Appendix: Spin-orbit branching ratio of a Cu 2p doublet at fixed photon energy

PROBLEM

Hard X-rays of photon energy hν = 6000 eV eject 2p electrons from a Cu(100) crystal. The 2p shell is represented by a one-electron model with the following data.

• Binding energies below the Fermi level: E(3/2) = 930 eV and E(1/2) = 950 eV, both assumed.
• Work function of Cu(100): φ = 4.73 eV (compiled value, Patra 2017).
• Cross section of the filled 2p1/2 subshell: σ(1/2) ∝ (hν)^(−n), with an assumed exponent n = 3. The law is assumed to hold from hν = 3000 eV up to one spin-orbit splitting above 9000 eV.

Here σ(j) is the angle-integrated cross section of a filled subshell j, and ρ = σ(3/2)/σ(1/2) is the branching ratio.

(a) Find the kinetic energies of the two lines outside the surface.
(b) Derive ρ at equal kinetic energy and at fixed photon energy, and evaluate both.
(c) Expand the fixed-photon-energy result to first order in the splitting and identify the two contributions.
(d) Tabulate ρ at 3000, 6000 and 9000 eV, and find the photon energy at which ρ lies 1 % below the statistical value 2.

Premises. The light acts through the electric dipole operator in length form. Both subshells share one bound radial function. The continuum radial functions depend on the kinetic energy ε and the orbital quantum number l′, but not on spin or on j. They are normalised per unit energy. Recoil is left out of the energy balance.

SOLUTION

(a) Kinetic energies

Energy conservation gives ε(j) = hν − E(j) − φ. Hence

ε(3/2) = 6000 eV − 930 eV − 4.73 eV = 5065.27 eV
ε(1/2) = 6000 eV − 950 eV − 4.73 eV = 5045.27 eV

The difference is the splitting Δ = E(1/2) − E(3/2) = 20 eV. The work function cancels in it. At fixed photon energy the j = 3/2 electron is the faster one.

(b) Branching ratio

Step 1: spin-orbit weights. For light polarised along z, the cross section of a filled subshell is

σ(j) = 4π²α hν Σ |⟨ε l′ m s| z |l j m_j⟩|²,

where α is the fine-structure constant and the sum runs over m_j and over the final l′, m and spin projection s. The operator z changes neither m nor s. Each final state is therefore reached from one component |l m s⟩ of the initial state, and no cross terms arise.

For j = l + 1/2 the squared Clebsch-Gordan coefficients of that component are (l + 1 + m)/(2l + 1) for s = +1/2 and (l + 1 − m)/(2l + 1) for s = −1/2. Their sum is

w(l + 1/2) = (2l + 2)/(2l + 1).

For each m and s the squares for the two values of j add up to 1. Summed over both spins they add up to 2, so

w(l − 1/2) = 2 − w(l + 1/2) = 2l/(2l + 1).

Both results have the form w(j) = (2j + 1)/(2l + 1) and do not depend on m.

Step 2: angular and radial factors. The squared matrix elements of cos θ from (l, m) are

to l + 1: [(l + 1)² − m²]/[(2l + 1)(2l + 3)]
to l − 1: [l² − m²]/[(2l − 1)(2l + 1)]

Summed over m from −l to l, they give (l + 1)/3 and l/3. Let D(l′, ε) be the radial integral of r between the bound and continuum functions. Then

σ(j) = (2j + 1) hν S(ε(j)),
S(ε) = (4π²α/3) [l D²(l − 1, ε) + (l + 1) D²(l + 1, ε)]/(2l + 1).

For the 2p shell, S = (4π²α/9)[D²(s) + 2D²(d)]. Since D² has the unit of area per energy, so has S, and hν S is an area.

Step 3: equal kinetic energy. When ε is the same for both lines, S cancels. For l ≥ 1 the ratio of σ/hν is then (l + 1)/l, which is 2 for a p shell. The cross sections themselves retain the ratio of the two photon energies. To give the j = 3/2 electron the kinetic energy ε(1/2) found in (a), the photon energy must be hν − Δ = 5980 eV. Therefore

σ(3/2, hν − Δ)/σ(1/2, hν) = 2(hν − Δ)/hν = 1.9933.

Step 4: fixed photon energy. Now hν cancels, but the kinetic energies differ by Δ:

ρ(hν) = 2 S(ε(1/2) + Δ)/S(ε(1/2)).

The numerator follows from the 2p1/2 cross section at a photon energy higher by Δ, because S(ε(1/2) + Δ) = σ(1/2, hν + Δ)/[2(hν + Δ)]. This gives

ρ(hν) = 2 [σ(1/2, hν + Δ)/(hν + Δ)] / [σ(1/2, hν)/hν].

The ratio exceeds 2 if σ(1/2)/hν is larger at hν + Δ than at hν, and is below 2 if it is smaller. For the assumed power law,

ρ(hν) = 2 (1 + Δ/hν)^(−(n + 1)).

With Δ/hν = 20 eV / 6000 eV = 0.00333,

ρ = 1.9736.

The 2p3/2 line carries the fraction ρ/(1 + ρ) = 0.6637 of the total 2p cross section, compared with 0.6667 for the statistical ratio.

(c) First-order correction

Expanding the general result of step 4 in Δ gives

ρ ≈ 2 {1 + Δ [d ln σ(1/2)/d(hν) − 1/hν]}.

The square bracket is the logarithmic slope of σ(1/2)/hν, which equals d ln S/dε. A cross section that is locally constant in hν thus gives a ratio below the statistical one to this order.

For the power law the two contributions to the relative change of ρ are

slope of σ: −nΔ/hν = −1.00 %
photon-energy factor: −Δ/hν = −0.333 %

Together they give ρ ≈ 2[1 − (n + 1)Δ/hν] = 1.9733. This lies below the power-law result of (b) by 2.2 × 10⁻⁴. Keeping the slope of σ alone would give 1.9800.

(d) Dependence on photon energy

The formula of step 4 and the energy balance of (a) give:

hν (eV) | ε(3/2) (eV) | ρ | ρ/(1 + ρ)
3000 | 2065.27 | 1.9475 | 0.6607
6000 | 5065.27 | 1.9736 | 0.6637
9000 | 8065.27 | 1.9823 | 0.6647

With n and Δ fixed, ρ rises with photon energy and stays below 2, since Δ/hν decreases but remains positive.

For a relative deficit t = 1 %, set (1 + Δ/hν)^(−(n + 1)) = 1 − t and solve for the photon energy:

hν = Δ/[(1 − t)^(−1/(n + 1)) − 1] = 7950 eV.

This value lies inside the range assumed for the power law. Between it and the upper end of the table the deficit is smaller than 1 %.

At what photon energy does the branching ratio come within 1 % of the statistical value? The plot shows ρ(hν) from step 4 for n = 3 and Δ = 20 eV, together with the levels 2 and 2(1 − t). The curve rises ever more slowly towards 2 and crosses the lower level at 7950 eV.

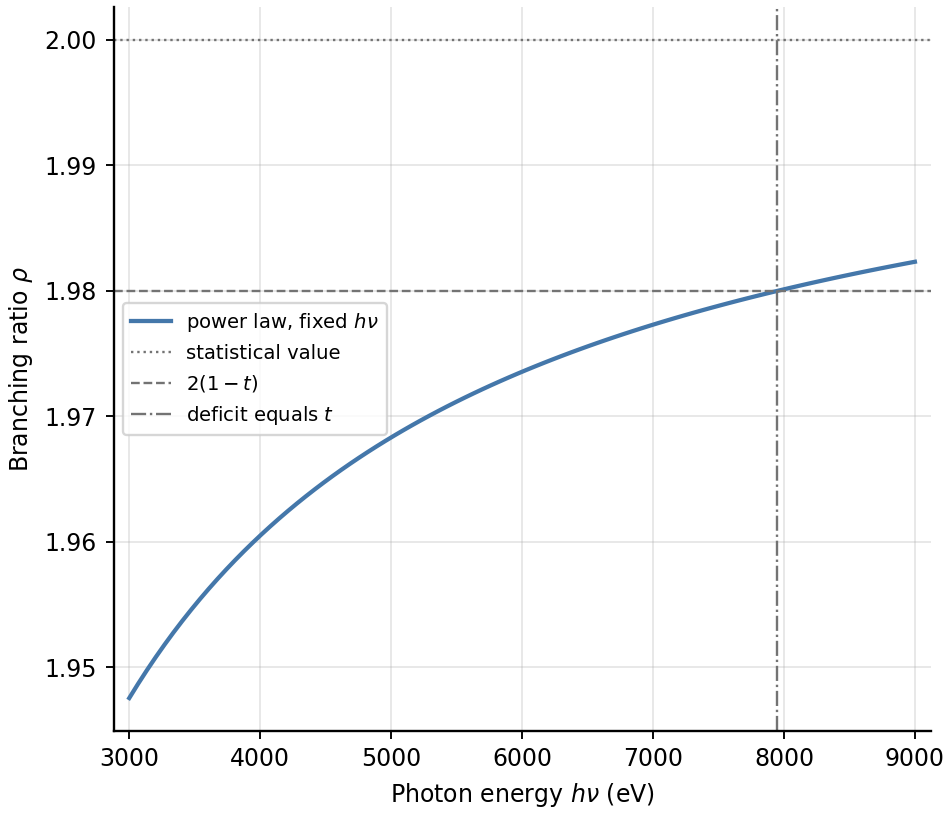

RESULT

At hν = 6000 eV the model 2p doublet has kinetic energies of 5065.27 eV and 5045.27 eV and a branching ratio ρ = 1.9736, which is 1.32 % below the statistical value.